Bow of a mask blank from multilayer stress, and its cancellation by a back film

Conventions. I put z = 0 in the midplane of the substrate and let z grow towards the front, where the multilayer sits. Tensile stress and extension are positive, compressive stress is negative. The midplane has height w(x, y), and κ = ∂²w/∂x² is its curvature, so κ > 0 means that the plate is hollow on its front side. The bow b over a straight span L through the centre is the height of the span's ends minus the height of its middle.

Premises. The plate is free: no outside force or moment acts on it, and I leave out its weight. Substrate and films are linearly elastic, isotropic in the plane and uniform over the whole plate. I use linear thin-plate theory: straight normals remain straight and normal, slopes are small, and the stretching of the midplane by the deflection itself is dropped. The deposited stress σ of a film is the stress it has while the substrate under it is flat and unstrained.

Problem 1. Stiffness and film force

A layer is strained by the same amount ε along x and y, and its faces are free of normal stress. Find its in-plane stress. Then find the force per unit width that a stack of many layers exerts, and express it through one mean stress.

Solution 1

With Young's modulus E and Poisson ratio ν, Hooke's law for σ_z = 0 reads

ε_x = (σ_x − ν σ_y)/E,  ε_y = (σ_y − ν σ_x)/E.

Setting ε_x = ε_y = ε gives σ_x = σ_y = σ and ε = (1 − ν)σ/E. Hence

σ = M ε,  M = E/(1 − ν).

M is the biaxial modulus. It takes the place of E in everything below, because the film pulls or pushes equally in both directions.

For a stack of layers with deposited stresses σ_i and thicknesses t_i, I add the forces per unit width:

S = Σ σ_i t_i = σf tf,  tf = Σ t_i.

This defines σf as the thickness-weighted mean stress. Layers of opposite stress offset each other in S. The unit of S is force per length, and its sign is the sign of σf.

Problem 2. Curvature from a thin front film

A front film carries the force per width S. Take its thickness to be so small against the substrate thickness ts that its force acts at z = ts/2 and keeps its deposited value. Find the midplane strain ε₀, the curvature κ and the stress inside the substrate.

Solution 2

The film is isotropic, so I look for equal curvatures κ along x and y and no twist. A point at height z then has the strain ε₀ − κz in both directions. The minus sign follows from the convention: when the plate is hollow on the front, its front side is shortened by bending. The substrate stress is

σs(z) = M(ε₀ − κz).

The plate is free, so on every vertical cut the total force and the total moment about the midplane vanish.

Force: ∫ σs dz + S = 0. The term in κ is odd in z and drops out, which leaves M ts ε₀ + S = 0 and

ε₀ = −S/(M ts).

Moment: ∫ σs z dz + S ts/2 = 0. Now the term in ε₀ drops out. With ∫ z² dz = ts³/12 between −ts/2 and ts/2,

−M κ ts³/12 + S ts/2 = 0,

κ = 6S/(M ts²) = 6(1 − ν)σf tf/(E ts²).

This is Stoney's relation for a biaxially stressed film. Since force and moment resultants vanish on every cut, they also vanish at the rim, and the free-edge conditions of plate theory are met with the same κ throughout.

A tensile film gives κ > 0 and pulls the front hollow. A compressive film gives κ < 0 and makes the front bulge. The film's modulus does not appear, since I held its force fixed.

Putting ε₀ and κ back into σs gives

σs(z) = −(S/ts)(1 + 6z/ts).

At the front surface this is −4S/ts, at the back surface +2S/ts, and it vanishes at z = −ts/6. The unstrained plane therefore lies below the midplane, on the side away from the film.

Problem 3. From curvature to bow

Turn the curvature into the bow over a span L. Compare the result with the sagitta of a circular arc of radius R = 1/|κ|, and find the height difference between the corners and the centre of a square of side L.

Solution 3

Equal curvatures without twist integrate to

w(x, y) = w(0, 0) + κ(x² + y²)/2,

where I have set the slope at the centre to zero. The ends of the span lie at x = ±L/2, so

b = κL²/8.

Inserting κ from Problem 2, I get

b = 3(1 − ν)σf tf L²/(4E ts²).

The factor 3/4 is the 6 of the curvature divided by the 8 of the parabola.

For the circular arc with half-chord a = L/2 the sagitta is

R − √(R² − a²) = a²/(2R) + a⁴/(8R³) + …

The first term is |κ|L²/8, in agreement with the parabola. The second term divided by the first is a²/(4R²) = L²/(16R²), which measures what the small-slope form leaves out of the arc.

At the corners of the square x² + y² = L²/2, so the corner height relative to the centre is κL²/4 = 2b. A bow figure therefore needs its span stated: going from the side to the diagonal doubles it.

Problem 4. What the film's own thickness and stiffness do

Drop the two thin-film premises of Problem 2. The film is now a uniform layer of thickness tf, biaxial modulus Mf and deposited stress σf. Find the curvature for any ratio tf/ts, and its first correction for a thin film.

Solution 4

I first write the balance for any set of layers, because I need it again in Problem 6. With M(z) the local biaxial modulus, I define

A₀ = ∫ M(z) dz,  A₁ = ∫ M(z) z dz,  A₂ = ∫ M(z) z² dz,

taken through all layers. N₀ and N₁ are the force and the moment about z = 0, per unit width, of the deposited stresses. Zero total force and zero total moment give

A₀ε₀ − A₁κ = −N₀,
A₁ε₀ − A₂κ = −N₁.

I multiply the second line by A₀, the first by A₁, and subtract:

κ = (A₀N₁ − A₁N₀)/(A₀A₂ − A₁²).

For one front film, the film's centre is at zf = (ts + tf)/2. Then N₀ = S, N₁ = S zf and A₁ = Mf tf zf. With A₀ = M ts + Mf tf the numerator shrinks to S M ts zf. For the denominator I use

A₂ = M ts³/12 + Mf(tf³/12 + tf zf²).

With h = tf/ts and m = Mf/M, multiplying out gives

A₀A₂ − A₁² = (M² ts⁴/12) D,
D = 1 + 4mh + 6mh² + 4mh³ + m²h⁴.

So the curvature is

κ = [6S/(M ts²)] (1 + h)/D.

The bracket is the thin-film result. To first order in h the factor behind it is

(1 + h)/D ≈ 1 + (1 − 4m)h.

The 1 comes from the longer lever arm of the film's centre. The −4m comes from the film's resistance to being strained along with the front surface. For m > 1/4 the second effect wins and the curvature is smaller in size than the thin-film value.

Problem 5. A second film on the back

Return to thin films. The front film carries S and a back film carries Sb, both as force per width. Find strain and curvature, the condition for a flat plate, and the bow left over when the back product is wrong by a fraction δ.

Solution 5

The back film acts at z = −ts/2, so the two forces add while their moments subtract:

M ts ε₀ + S + Sb = 0,
−M κ ts³/12 + (S − Sb)ts/2 = 0.

Therefore

ε₀ = −(S + Sb)/(M ts),  κ = 6(S − Sb)/(M ts²).

The plate is flat when Sb = S, that is, when

σb tb = σf tf.

The products must agree in sign as well as in size. A compressive front film needs a compressive back film. With Sb = −S the curvature would be doubled instead of removed.

The balance removes the bending but not the stretching. At Sb = S the midplane strain is

ε₀ = −2S/(M ts),

twice that of the front film alone, and the substrate stress is −2S/ts at every depth. Two compressive films leave the plate flat and slightly extended.

A compressive front film alone is compared here with equal compressive films on both sides, Sb = S, through the substrate stress in units of |S|/ts from the back surface to the front. With the front film alone the stress rises towards the front and changes sign at z = −ts/6. With both films the slope is gone, and the same tension remains at every depth.

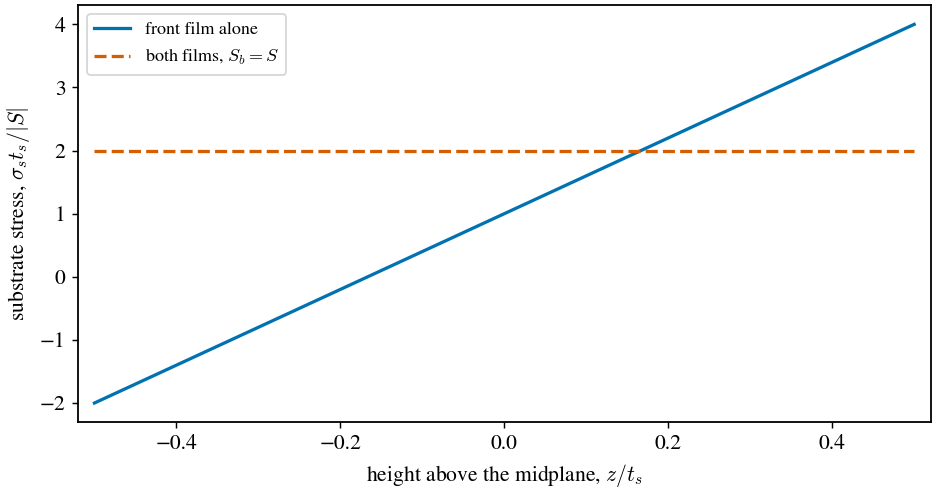

Now let Sb = (1 + δ)S. Then S − Sb = −δS, and with b₁ for the bow of the front film alone,

b = −δ b₁.

For a permitted bow of size b_tol the back product must meet |δ| ≤ b_tol/|b₁|.

Problem 6. How well equal products cancel when the films differ

The films have thicknesses tf and tb and biaxial moduli Mf and Mb, and their deposited products are equal: σf tf = σb tb = S. Find the curvature that remains to first order in film thickness over substrate thickness, and the change of the back product that removes it to that order.

Solution 6

I use the general κ of Problem 4. The forces add to N₀ = 2S. The film centres lie at (ts + tf)/2 and −(ts + tb)/2, so the moments leave

N₁ = S(tf − tb)/2.

To lowest order the stiffness integrals are

A₀ = M ts,  A₁ = (Mf tf − Mb tb)ts/2,  A₂ = M ts³/12.

Both terms of the numerator A₀N₁ − A₁N₀ are already of first order in the film thicknesses, and A₁² in the denominator is of second order. With κ₁ = 6S/(M ts²) for the front film alone, I find

κ = ρ κ₁,
ρ = [(tf − tb) − 2(Mf tf − Mb tb)/M]/ts.

The first term in ρ is the difference of the lever arms. The second arises because the common extension of the plate loads the two films unequally. As tf/ts and tb/ts go to zero, ρ goes to zero, and the condition of Problem 5 is recovered.

If the two films agree in thickness, modulus and deposited stress, N₁ and A₁ vanish by mirror symmetry, and κ = 0 for any film thickness.

For unlike films I change the back product to (1 + δ)S, with δ of the same order as ρ. This adds −δS ts/2 to N₁ and hence −δκ₁ to κ, so that κ = (ρ − δ)κ₁. The choice δ = ρ removes the first-order remainder.

Problem 7. The blank

A Mo/Si multilayer of thickness 280 nm has the mean deposited stress −350 MPa. It covers the front of a 6.35 mm plate that stands for titania-doped silica. Find the bow over L = 140 mm, the stress that a 200 nm back film needs, the extension that remains, and the tolerance on the back product for a permitted bow of 20 nm.

For the model plate I assume E = 68 GPa and ν = 0.17. For the finite-thickness check I also assume biaxial moduli of 200 GPa for the multilayer and 250 GPa for the back film. The results below belong to this model.

Solution 7

Film force and substrate stiffness. The product of stress and thickness is

S = σf tf = −98 N/m,

and the biaxial modulus of the plate is M = E/(1 − ν) = 81.9 GPa.

Curvature. Problem 2 gives

κ = 6S/(M ts²) = −1.78 × 10⁻⁴ m⁻¹,

a radius of 5620 m. The negative sign says that the front bulges.

Bow without a back film. Problem 3 gives

b₁ = 3(1 − ν)σf tf L²/(4E ts²) = −436 nm.

The middle of the span stands higher than its ends by the size of this number. For the corners of a square of side L the height relative to the centre is 2b₁ = −872 nm. The arc correction L²/(16R²) is 3.9 × 10⁻¹¹, as a fraction of the bow.

Thin-film check. With h = tf/ts and m = Mf/M, the first-order correction (1 − 4m)h from Problem 4 is −3.86 × 10⁻⁴. It lowers the size of the bow by 0.169 nm.

Stress in the plate. With the front film alone, the substrate stress just under the film is −4S/ts = 61.7 kPa, and at the back surface it is 2S/ts = −30.9 kPa. The compressive film puts the glass beneath it in tension.

Back film. Equal products require

σb = σf tf/tb = −490 MPa.

This stress is compressive, like that of the front film. It is larger in size because the back film is thinner.

What remains after the balance. The bending moments cancel in the thin-film result, while the plate is extended by

ε₀ = −2S/(M ts) = 3.77 × 10⁻⁷.

Over the span L this is 52.7 nm. It is a uniform in-plane magnification, and a flatness reading does not show it.

Unlike films. From Problem 6 the fraction of bow left at equal products is ρ = −1.05 × 10⁻⁵, which corresponds to ρb₁ = 0.00456 nm. This lies below the permitted 20 nm, so in this model equal products meet the requirement without the fine adjustment δ = ρ.

Tolerance. With the thin-film relation b = −δb₁, the permitted bow allows

|δ| ≤ b_tol/|b₁| = 4.59 %.

At fixed back thickness this is a stress window of ±22.5 MPa around σb. At fixed back stress it is a thickness window of ±9.17 nm around tb.

Result. The front film alone bows the model blank by −436 nm over 140 mm. A back film with the same signed product, S = −98 N/m, cancels this bow in the thin-film limit and leaves the uniform extension ε₀.